\section{Ionisation by secondary electrons from a high-voltage sheath}
\label{app:bethe}

\subsection*{Problem}

A high-voltage sheath in an O$_2$ discharge accelerates secondary electrons from the electrode into the field-free plasma bulk. The sheath voltage $V_s$ is 500 V, 1000 V or 2000 V. The gas pressure is $p=$ 2.5 Pa, the gas temperature is $T=$ 300 K, and the bulk has length $L=$ 60 mm along the electron path.

The electrons leave the electrode at rest, cross the sheath without a collision while $V_s$ is constant, and enter the bulk with $E=eV_s$. In the bulk they move on straight lines, and ionisation is the one process that is kept. The gas is ideal, and its molecules are in the ground state.

A model molecule represents O$_2$. Its ionisation threshold is assumed to be $I=$ 12 eV, and its optical oscillator strength above threshold is assumed to total $N=$ 6, with the assumed density
\begin{equation}
\frac{df}{dW}=g(W)=\frac{2NI^2}{W^3},\qquad W\ge I ,
\label{eq:g}
\end{equation}
where $W$ is the energy transfer. Each transition with $W\ge I$ counts as one ionisation. The numerical results below belong to this model.

\begin{enumerate}
\item[(a)] Derive the high-energy form of the ionisation cross section $\sigma$ in the first Born approximation.
\item[(b)] Find its two coefficients for the model molecule.
\item[(c)] For each voltage, find $\sigma$, the rate coefficient $K=\sigma v$, the mean free path for ionisation $\lambda$, and the probability $P$ that a secondary electron ionises at least once in the bulk.
\item[(d)] Find the leading error made by using the high-energy form in place of the full Born integral of the model.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The cross section.}
SI units are used; $m$ is the electron mass, $a_0$ the Bohr radius and $R=\hbar^2/(2ma_0^2)$ the Rydberg energy. The projectile is nonrelativistic, exchange with the target electrons is left out, and the nuclei are fixed. The projectile wave number changes from $k$ to $k'$ when the molecule goes from state $0$ to state $n$ with excitation energy $W$. Let $\hbar\mathbf q$ be the momentum transfer.

The Fourier transform of the Coulomb interaction between two electrons is $e^2/(\varepsilon_0q^2)$. The interaction with the nuclei drops out, because the states $0$ and $n$ are orthogonal. The first Born approximation then gives
\begin{equation}
\frac{d\sigma_n}{d\Omega}
=\frac{k'}{k}\left(\frac{m}{2\pi\hbar^2}\right)^2
\left(\frac{e^2}{\varepsilon_0q^2}\right)^2|F_n|^2
=\frac{k'}{k}\,\frac{4}{a_0^2q^4}\,|F_n|^2 ,
\label{eq:born}
\end{equation}
with $F_n=\langle n|\sum_j e^{i\mathbf q\cdot\mathbf r_j}|0\rangle$. The second form follows from $me^2/(2\pi\hbar^2\varepsilon_0)=2/a_0$.

Averaging over molecular orientations leaves a dependence on $q$ alone. From $q^2=k^2+k'^2-2kk'\cos\theta$ one has $d\Omega=\pi\,d(q^2)/(kk')$ after integration over the azimuth, so
\begin{equation}
\sigma_n=\frac{4\pi}{a_0^2k^2}\int|F_n|^2\,\frac{d(q^2)}{q^4}.
\label{eq:sigman}
\end{equation}

Now let $Q=\hbar^2q^2/(2m)=Ra_0^2q^2$, and define the generalised oscillator-strength density
\begin{equation}
f(Q,W)=\frac{W}{Q}\sum_n\overline{|F_n|^2}\,\delta(W-W_n),
\label{eq:gos}
\end{equation}
where the bar is the orientation average and the sum runs over the ionised final states. For $q\to0$, orthogonality removes the constant term of the exponential. The linear term gives the dipole matrix element, and hence $f(0,W)=df/dW$. With $k^2=E/(Ra_0^2)$, the sum of Eq.~(\ref{eq:sigman}) over final states becomes
\begin{equation}
\sigma=4\pi a_0^2\,\frac{R}{E}\int_I^E dW\,\frac{R}{W}
\int_{Q_-}^{Q_+}f(Q,W)\,\frac{dQ}{Q}.
\label{eq:full}
\end{equation}

Forward and backward scattering set the limits
\begin{equation}
Q_\pm=\left(\sqrt E\pm\sqrt{E-W}\right)^2,\qquad Q_-Q_+=W^2 .
\label{eq:limits}
\end{equation}
For $E\gg W$ these become $Q_+\to4E$ and $Q_-\to W^2/(4E)$. The lower limit tends to zero, and there the factor $1/Q$ produces a logarithm.

Assume that $f(Q,W)-f(0,W)$ vanishes at least linearly as $Q\to0$, and that $f/Q$ is integrable at large $Q$. Splitting the range at $Q=R$ gives, as $E\to\infty$,
\begin{equation}
\int_{Q_-}^{Q_+}f\,\frac{dQ}{Q}\to
\frac{df}{dW}\ln\frac{4ER}{W^2}+J(W),
\label{eq:split}
\end{equation}
\begin{equation}
J(W)=\int_0^R\bigl[f(Q,W)-f(0,W)\bigr]\frac{dQ}{Q}
+\int_R^\infty f(Q,W)\,\frac{dQ}{Q}.
\label{eq:J}
\end{equation}

Assume further that the limit may be taken under the integral over $W$. Equation~(\ref{eq:full}) then has the Bethe--Born form
\begin{equation}
\sigma=4\pi a_0^2\,\frac{R}{E}\,M^2\ln\frac{cE}{R},
\qquad
M^2=\int_I^\infty\frac{R}{W}\,\frac{df}{dW}\,dW ,
\label{eq:bethe}
\end{equation}
in which the dimensionless coefficient $c$ is defined by
\begin{equation}
M^2\ln c=\int_I^\infty\frac{R}{W}
\left[\frac{df}{dW}\ln\frac{4R^2}{W^2}+J(W)\right]dW .
\label{eq:c}
\end{equation}
The optical spectrum fixes $M^2$, whereas $c$ also requires $f$ at finite momentum transfer.

\paragraph{(b) Coefficients of the model molecule.}
The optical density of Eq.~(\ref{eq:g}) is extended to finite $Q$ by the model assumption
\begin{equation}
f(Q,W)=g(W)\,\Theta(W-Q)+G(W)\,\delta(W-Q),
\label{eq:model}
\end{equation}
\begin{equation}
G(W)=\int_I^W g(W')\,dW'=N\left(1-\frac{I^2}{W^2}\right),
\label{eq:G}
\end{equation}
for $W\ge I$. The first term describes distant collisions. The second describes close ones, in which the struck electron takes up $W=Q$ as a free electron at rest would. At every $Q\ge I$ the integral over $W$ is $\int_Q^\infty g\,dW+G(Q)=N$, so the model conserves its total oscillator strength. For $Q<I$ the first term alone gives $N$.

Inserting Eq.~(\ref{eq:model}) into Eq.~(\ref{eq:J}) yields
\begin{equation}
J(W)=g(W)\ln\frac{W}{R}+\frac{G(W)}{W}.
\label{eq:Jmodel}
\end{equation}
The integrals that enter Eqs.~(\ref{eq:bethe}) and (\ref{eq:c}) are
\begin{align}
M^2&=\int_I^\infty\frac{2NRI^2}{W^4}\,dW=\frac{2NR}{3I},
\label{eq:M2}\\
\int_I^\infty\frac{R}{W}\,g\ln\frac{4R}{W}\,dW
&=M^2\left(\ln\frac{4R}{I}-\frac13\right),
\label{eq:distant}\\
\int_I^\infty\frac{R\,G}{W^2}\,dW
&=NR\left(\frac1I-\frac1{3I}\right)=M^2 .
\label{eq:close}
\end{align}
The sum of the last two lines is $M^2\ln c$, and therefore
\begin{equation}
c=\frac{4R}{I}\,e^{2/3}.
\label{eq:cmodel}
\end{equation}
With $R=$ 13.61 eV and the assumed $I$ and $N$, the coefficients are $M^2=$ 4.54 and $c=$ 8.83. Both are dimensionless.

\paragraph{(c) Numbers for the sheath electrons.}
At $V_s=$ 1000 V the electron energy is $E=$ 1000 eV. The factors of Eq.~(\ref{eq:bethe}) are
\begin{itemize}
\item $4\pi a_0^2=$ 3.52 \AA$^2$,
\item $R/E=$ 0.0136,
\item $\ln(cE/R)=$ 6.48.
\end{itemize}
Their product with $M^2$ is $\sigma=$ 1.41 \AA$^2$.

The speed is $v=\sqrt{2E/m}=$ 18.8 mm/ns, which gives $K=\sigma v=$ 264 nm$^3$/ps. The ideal-gas law gives the molecular density $n=p/(k_BT)=$ 604 $\mu$m$^{-3}$. The ionisation frequency of one such electron is thus $nK=$ 0.159 ns$^{-1}$, and its mean free path is $\lambda=1/(n\sigma)=$ 118 mm.

Up to its first ionising collision the electron keeps the energy $eV_s$. The probability of having had no such collision then obeys $dP_0/dx=-n\sigma P_0$ with $P_0(0)=1$, which gives
\begin{equation}
P=1-P_0(L)=1-e^{-n\sigma L}.
\label{eq:P}
\end{equation}
The same steps at all three voltages give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_s$ (V) & $\sigma$ (\AA$^2$) & $K$ (nm$^3$/ps) & $\lambda$ (mm) & $P$ (\%)\\
\hline
500 & 2.51 & 333 & 66.0 & 59.7\\
1000 & 1.41 & 264 & 118 & 39.9\\
2000 & 0.778 & 206 & 213 & 24.6\\
\hline
\end{tabular}
\end{center}

The trend follows from Eq.~(\ref{eq:bethe}) and $v\propto E^{1/2}$:
\begin{equation}
\frac{d\ln\sigma}{d\ln E}=\frac1{\ln(cE/R)}-1,\qquad
\frac{d\ln K}{d\ln E}=\frac1{\ln(cE/R)}-\frac12 .
\label{eq:slopes}
\end{equation}
At the lowest voltage $\ln(cE/R)=$ 5.78, which exceeds 2, and the logarithm grows with $E$. Both slopes are therefore negative over the whole range of the table. A higher sheath voltage gives each secondary electron more energy but lowers its probability of ionising during one passage through the bulk. Doubling the voltage multiplies $\sigma$ by
\begin{equation}
\frac{\sigma(2E)}{\sigma(E)}=\frac12\left[1+\frac{\ln2}{\ln(cE/R)}\right],
\label{eq:double}
\end{equation}
which is 0.554 for the step from 1000 V to 2000 V.

\paragraph{(d) Error of the high-energy form.}
Since $Q_-Q_+=W^2$ and $Q_-<Q_+$ for $W<E$, the point $Q=W$ lies between the two limits. The full Born integral, Eq.~(\ref{eq:full}), therefore becomes for the model
\begin{equation}
\sigma_B=4\pi a_0^2\,\frac RE\int_I^E\frac RW
\left[g\ln\frac{\left(\sqrt E+\sqrt{E-W}\right)^2}{W}+\frac GW\right]dW .
\label{eq:sigmaB}
\end{equation}
It differs from Eq.~(\ref{eq:bethe}) in two ways.

First, the exact logarithm is smaller than $\ln(4E/W)$ by $W/(2E)$ to leading order in $W/E$. This lowers the integral by
\begin{equation}
\int_I^\infty\frac RW\,g\,\frac{W}{2E}\,dW=\frac{NR}{2E}.
\label{eq:err1}
\end{equation}
Second, the integral stops at $W=E$. The missing close collisions amount to $\int_E^\infty RG\,dW/W^2=NR/E$ to leading order, while the missing distant ones are of order $E^{-3}$. Adding the two contributions and dividing by $M^2\ln(cE/R)$ gives
\begin{equation}
\frac{\sigma-\sigma_B}{\sigma}\simeq
\frac{3NR}{2E\,M^2\ln(cE/R)}=\frac{9I}{4E\ln(cE/R)} .
\label{eq:err}
\end{equation}
At 500 V this estimate is 0.93 \%, and numerical integration of Eq.~(\ref{eq:sigmaB}) gives 0.94 \%. The high-energy form thus lies above the full Born value of the model, and the leading relative difference falls as $1/[E\ln(cE/R)]$.

The full Born cross section $\sigma_B$ passes through a maximum at low sheath voltage, whereas the high-energy form $\sigma$ keeps rising as the voltage is lowered towards threshold. Both are plotted against $V_s$ for the model molecule with $I=$ 12 eV and $N=$ 6. From the marked voltage of 500 V upwards, the range of the table, the two curves nearly coincide.

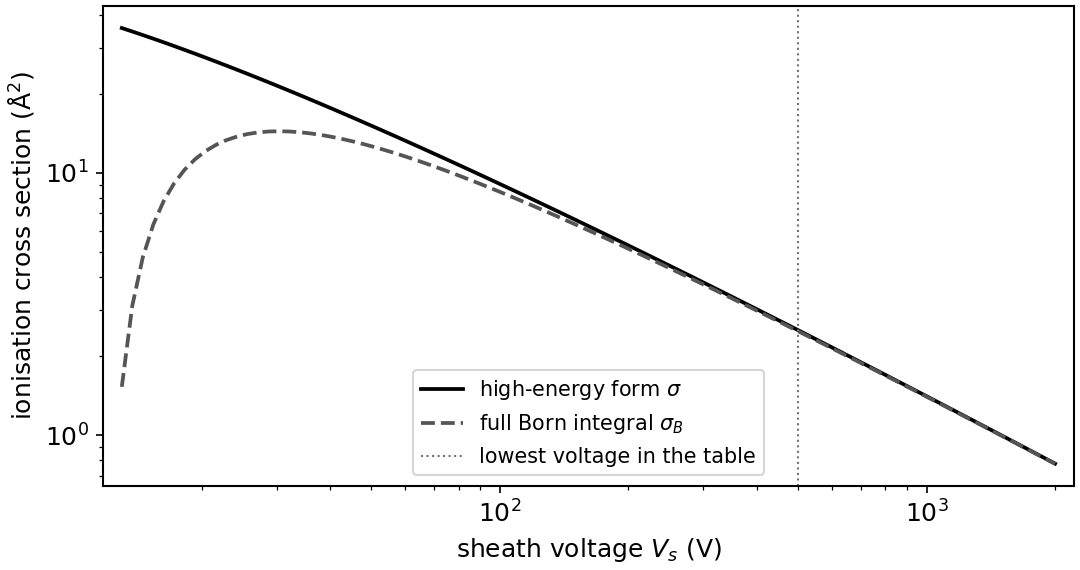

